Dear colleague,

in the two-step model, each anisotropy coefficient in the angular distribution of an Auger line is a product of two factors, one describing how the vacancy was prepared and one describing how it decays. When the final ion has zero angular momentum, the second factor contains no decay amplitude, so your angular data give the alignment of the vacancy directly. I derive this below and apply it to the decay of a Ba $4d_{5/2}$ vacancy to the $6s^{-2}\,{}^1S_0$ state of the ion.

\section*{1. Premises and conventions}

\begin{enumerate}
\item The atoms are free. The vacancy state is an isolated level with angular momentum $J$ and definite parity, and its preparation is axially symmetric about $z$. Its density matrix is therefore diagonal in $M$, with populations $p_M$ and $\sum_M p_M=1$.
\item The decay is a second, independent step. The populations do not change before it, and the Auger electron neither interferes nor interacts with the photoelectron.
\item The decay operator $V$ is invariant under rotations and reflections. The final ion has angular momentum $J_f$ and definite parity.
\item You record the electron's direction $\mathbf n$, at angle $\theta$ to $z$. Its spin and the projection $M_f$ of the ion are not resolved.
\end{enumerate}

With Clebsch--Gordan coefficients in the Condon--Shortley convention, define
\begin{equation}
u_k(M)=\sqrt{2J+1}\,(-1)^{J-M}\langle J\,M,\,J\,{-M}|k\,0\rangle ,\qquad k=0,1,\dots,2J .
\end{equation}
These numbers satisfy
\begin{equation}
u_0(M)=1,\qquad u_k(-M)=(-1)^k u_k(M),\qquad \sum_M u_k(M)u_{k'}(M)=(2J+1)\,\delta_{kk'} .
\end{equation}
The second relation is the exchange symmetry of the coefficients, and the third is their orthogonality. The alignment parameters are
\begin{equation}
A_{k0}=\sum_M u_k(M)\,p_M ,\qquad A_{00}=1 .
\end{equation}
Since the $2J+1$ vectors $u_k$ are orthogonal, they form a complete set, and the definition can be inverted:
\begin{equation}
p_M=\frac{1}{2J+1}\sum_k A_{k0}\,u_k(M) .
\end{equation}

\section*{2. The vacancy seen along the detector axis}

Let $q_m(\theta)$ be the probability that the vacancy has projection $m$ on $\mathbf n$. To find it, write the density operator as
\begin{equation}
\rho=\frac{1}{2J+1}\sum_k A_{k0}\,U_k ,\qquad U_k=\sum_M u_k(M)\,|JM\rangle\langle JM| .
\end{equation}
The Clebsch--Gordan coefficient in $u_k$ couples a ket and a bra to rank $k$, so $U_k$ is the zero component, along $z$, of a spherical tensor of rank $k$.

Now expand $U_k$ in the tensor's components along $\mathbf n$. A component with index $\kappa$ changes the projection on $\mathbf n$ by $\kappa$, so the zero component alone has diagonal elements. Its coefficient in the expansion is the rotation matrix element $d^k_{00}(\theta)=P_k(\cos\theta)$, and its diagonal elements are $u_k(m)$. Hence
\begin{equation}
q_m(\theta)=\frac{1}{2J+1}\sum_k A_{k0}\,u_k(m)\,P_k(\cos\theta) .
\end{equation}

\section*{3. The decay along the detector axis}

Quantise everything along $\mathbf n$. The final state contains an electron leaving along $\mathbf n$ with spin projection $\lambda=\pm\frac12$, and an ion with projection $M_f$. Motion along an axis carries no orbital angular momentum about that axis. The final state therefore has total projection $M_f+\lambda$, and rotational invariance of $V$ requires
\begin{equation}
m=M_f+\lambda .
\end{equation}
Each final pair $(M_f,\lambda)$ is thus reached from a single $m$. Coherences between different $m$ cannot contribute, and the intensities add:
\begin{equation}
W(\theta)=\sum_m w_m\,q_m(\theta),\qquad
w_m=\sum_{M_f+\lambda=m}\bigl|\langle J_fM_f,\mathbf n\lambda|V|Jm\rangle\bigr|^2 .
\end{equation}
By rotational invariance the weights $w_m$ do not depend on the direction $\mathbf n$.

A reflection in a plane containing $\mathbf n$ keeps the electron's direction and reverses $M_f$, $\lambda$ and $m$. Because both ionic states have definite parity, each is carried into its partner with reversed projection, up to a phase. Therefore
\begin{equation}
w_{-m}=w_m .
\end{equation}

Insert $q_m$ into $W$ and take out the $k=0$ term:
\begin{equation}
W(\theta)=\frac{\sum_m w_m}{2J+1}\Bigl[1+\sum_{k\ge 1}A_{k0}\,\alpha_k\,P_k(\cos\theta)\Bigr],\qquad
\alpha_k=\frac{\sum_m w_m\,u_k(m)}{\sum_m w_m} .
\end{equation}
For odd $k$ the function $u_k$ is odd in $m$ while $w_m$ is even, so $\alpha_k=0$. What remains is a sum over even $k\le 2J$. For $J=\frac12$ no such $k$ exists apart from zero, and the emission is isotropic however the vacancy was prepared.

\section*{4. Final ion with $J_f=0$}

Here $M_f=0$, so $m=\lambda=\pm\frac12$. The two weights are equal by reflection and cancel from the ratio. For even $k$,
\begin{equation}
\alpha_k=u_k(\tfrac12)=\sqrt{2J+1}\,(-1)^{J-1/2}\langle J\,\tfrac12,\,J\,{-\tfrac12}|k\,0\rangle .
\end{equation}
No decay amplitude survives, provided that the decay is allowed at all. In words, $\alpha_k$ equals the alignment parameter of a vacancy that has $|M|=\frac12$ with certainty.

For $k=2$ a closed form follows. By the Wigner--Eckart theorem $U_2$ is proportional to $3J_z^2-\mathbf J^2$ (with $\hbar=1$), so $u_2(M)$ is proportional to $3M^2-J(J+1)$. The normalisation requires the sums
\begin{equation}
\sum_M M^2=\frac{J(J+1)(2J+1)}{3},\qquad
\sum_M M^4=\frac{J(J+1)(2J+1)(3J^2+3J-1)}{15},
\end{equation}
which combine to
\begin{equation}
\sum_M\bigl[3M^2-J(J+1)\bigr]^2=\frac{J(J+1)(2J+1)(2J-1)(2J+3)}{5} .
\end{equation}
This sum must be scaled to $2J+1$. In the stated convention $u_2(J)$ is positive, so for $J\ge 1$
\begin{equation}
u_2(M)=\sqrt5\,\frac{3M^2-J(J+1)}{\sqrt{J(J+1)(2J-1)(2J+3)}} .
\end{equation}
At $M=\frac12$ the numerator contains $\frac34-J(J+1)=-\frac14(2J-1)(2J+3)$, and thus
\begin{equation}
\alpha_2=-\frac{\sqrt5}{4}\sqrt{\frac{(2J-1)(2J+3)}{J(J+1)}} ,
\end{equation}
\begin{equation}
\alpha_2=-1\quad (J=\tfrac32),\qquad \alpha_2=-\sqrt{8/7}\quad (J=\tfrac52) .
\end{equation}

For $J=\frac52$ there is also a $k=4$ term. In the order $|M|=\frac52,\frac32,\frac12$ the closed form gives
\begin{equation}
u_2=\frac{1}{\sqrt{14}}\,(5,\,-1,\,-4) .
\end{equation}
The vector $u_4$ is even in $M$ and orthogonal to both $u_0$ and $u_2$, which makes it proportional to $(1,-3,2)$. With the norm fixed and $u_4(\frac52)$ positive,
\begin{equation}
u_4=\sqrt{\frac{3}{14}}\,(1,\,-3,\,2),\qquad \alpha_4=u_4(\tfrac12)=\sqrt{6/7} .
\end{equation}

\section*{5. Vacancies made by one dipole photon}

Suppose that the vacancy is made from an atom with zero angular momentum by one photon in the electric-dipole approximation, with linear polarisation along $z$, and that the photoelectron is not observed. The density matrix of the ion is then a linear function of the photon's $3\times3$ polarisation matrix. Neither the initial atom nor the sum over all photoelectron directions and spins singles out a direction, so this linear map commutes with rotations and connects equal ranks. A $3\times3$ matrix contains ranks 0, 1 and 2. It follows that $A_{k0}=0$ for $k>2$, and
\begin{equation}
W(\theta)\propto 1+\beta P_2(\cos\theta),\qquad \beta=\alpha_2A_{20} .
\end{equation}

Two directions suffice to find $\beta$. Let $r=W(0)/W(\pi/2)$. Since $P_2(1)=1$ and $P_2(0)=-\frac12$,
\begin{equation}
r=\frac{1+\beta}{1-\beta/2}\quad\Longrightarrow\quad \beta=\frac{2(r-1)}{r+2} .
\end{equation}

A third direction tests the dipole premise. For $J=\frac52$, keep a possible rank-4 term and normalise $W$ so that its constant term is 1. At $\theta=\pi/4$ we have $P_2=\frac14$, which equals the mean of its values at $0$ and $\pi/2$, so $\beta$ drops out of the difference
\begin{equation}
W(\pi/4)-\tfrac12\bigl[W(0)+W(\pi/2)\bigr]=-\tfrac{35}{32}\,\alpha_4A_{40} .
\end{equation}
With $A_{40}=0$ the right-hand side vanishes, and $W(\pi/4)/W(\pi/2)=(1+r)/2$.

\section*{6. Illustration: Ba $4d_{5/2}\to 6s^{-2}\,{}^1S_0$}

Take the Ba atom initially with all occupied subshells filled, hence with zero angular momentum. The $4d_{5/2}$ vacancy has $J=\frac52$. Removing both $6s$ electrons while filling the vacancy leaves closed subshells, so $J_f=0$ and
\begin{equation}
\alpha_2=-\sqrt{8/7} ,
\end{equation}
which is −1.07 in decimals.

Let a made-up reading of the line, corrected for detector efficiency, be $r=$ 1.30. The formulas above give
\begin{equation}
\beta=\frac{2(r-1)}{r+2},\qquad A_{20}=\frac{\beta}{\alpha_2},
\end{equation}
that is, $\beta=$ 0.182 and $A_{20}=$ −0.170. With $A_{40}=0$, the population of each single sublevel is
\begin{equation}
p_M=\tfrac16\bigl[1+A_{20}\,u_2(M)\bigr] .
\end{equation}

\begin{center}
\begin{tabular}{cc}
$|M|$ & $p_M$ \\ \hline
$1/2$ & 0.197 \\
$3/2$ & 0.174 \\
$5/2$ & 0.129
\end{tabular}
\end{center}

Stronger emission along the polarisation axis thus means that the vacancy favours small $|M|$. For your third detector position, $\theta=\pi/4$, the dipole premise predicts $W(\pi/4)/W(\pi/2)=$ 1.15.

The step from the measured ratio $r$, through $\beta$ and $A_{20}$, to the populations $p_M$ is plotted here for other values of $r$, with $J=\frac52$ and $A_{40}=0$ held fixed. All sublevels are equally populated at $r=1$; above this ratio $|M|=\frac12$ is favoured, below it $|M|=\frac52$. The plot ends where a population reaches zero, that of $|M|=\frac12$ at $r=0$ and that of $|M|=\frac52$ at $r=3$.

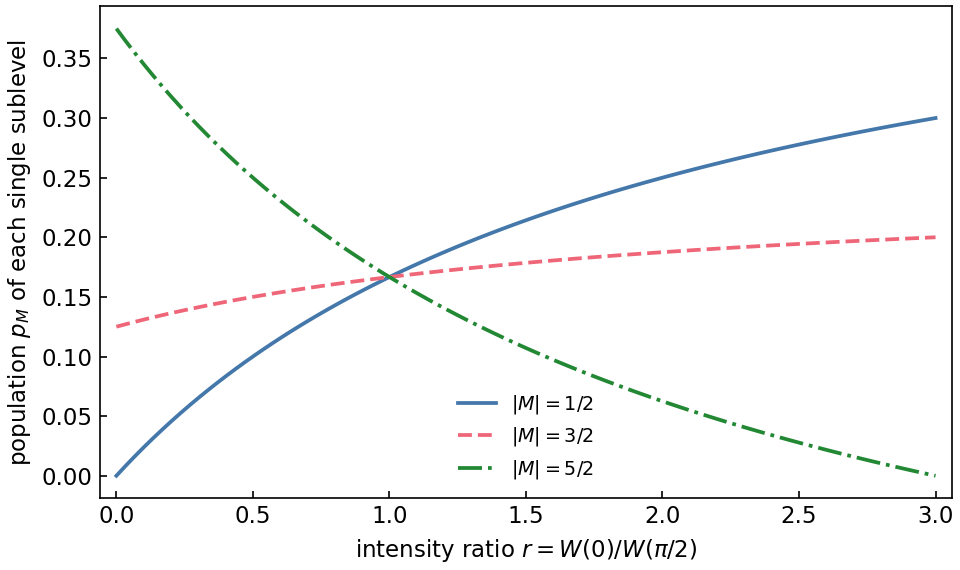

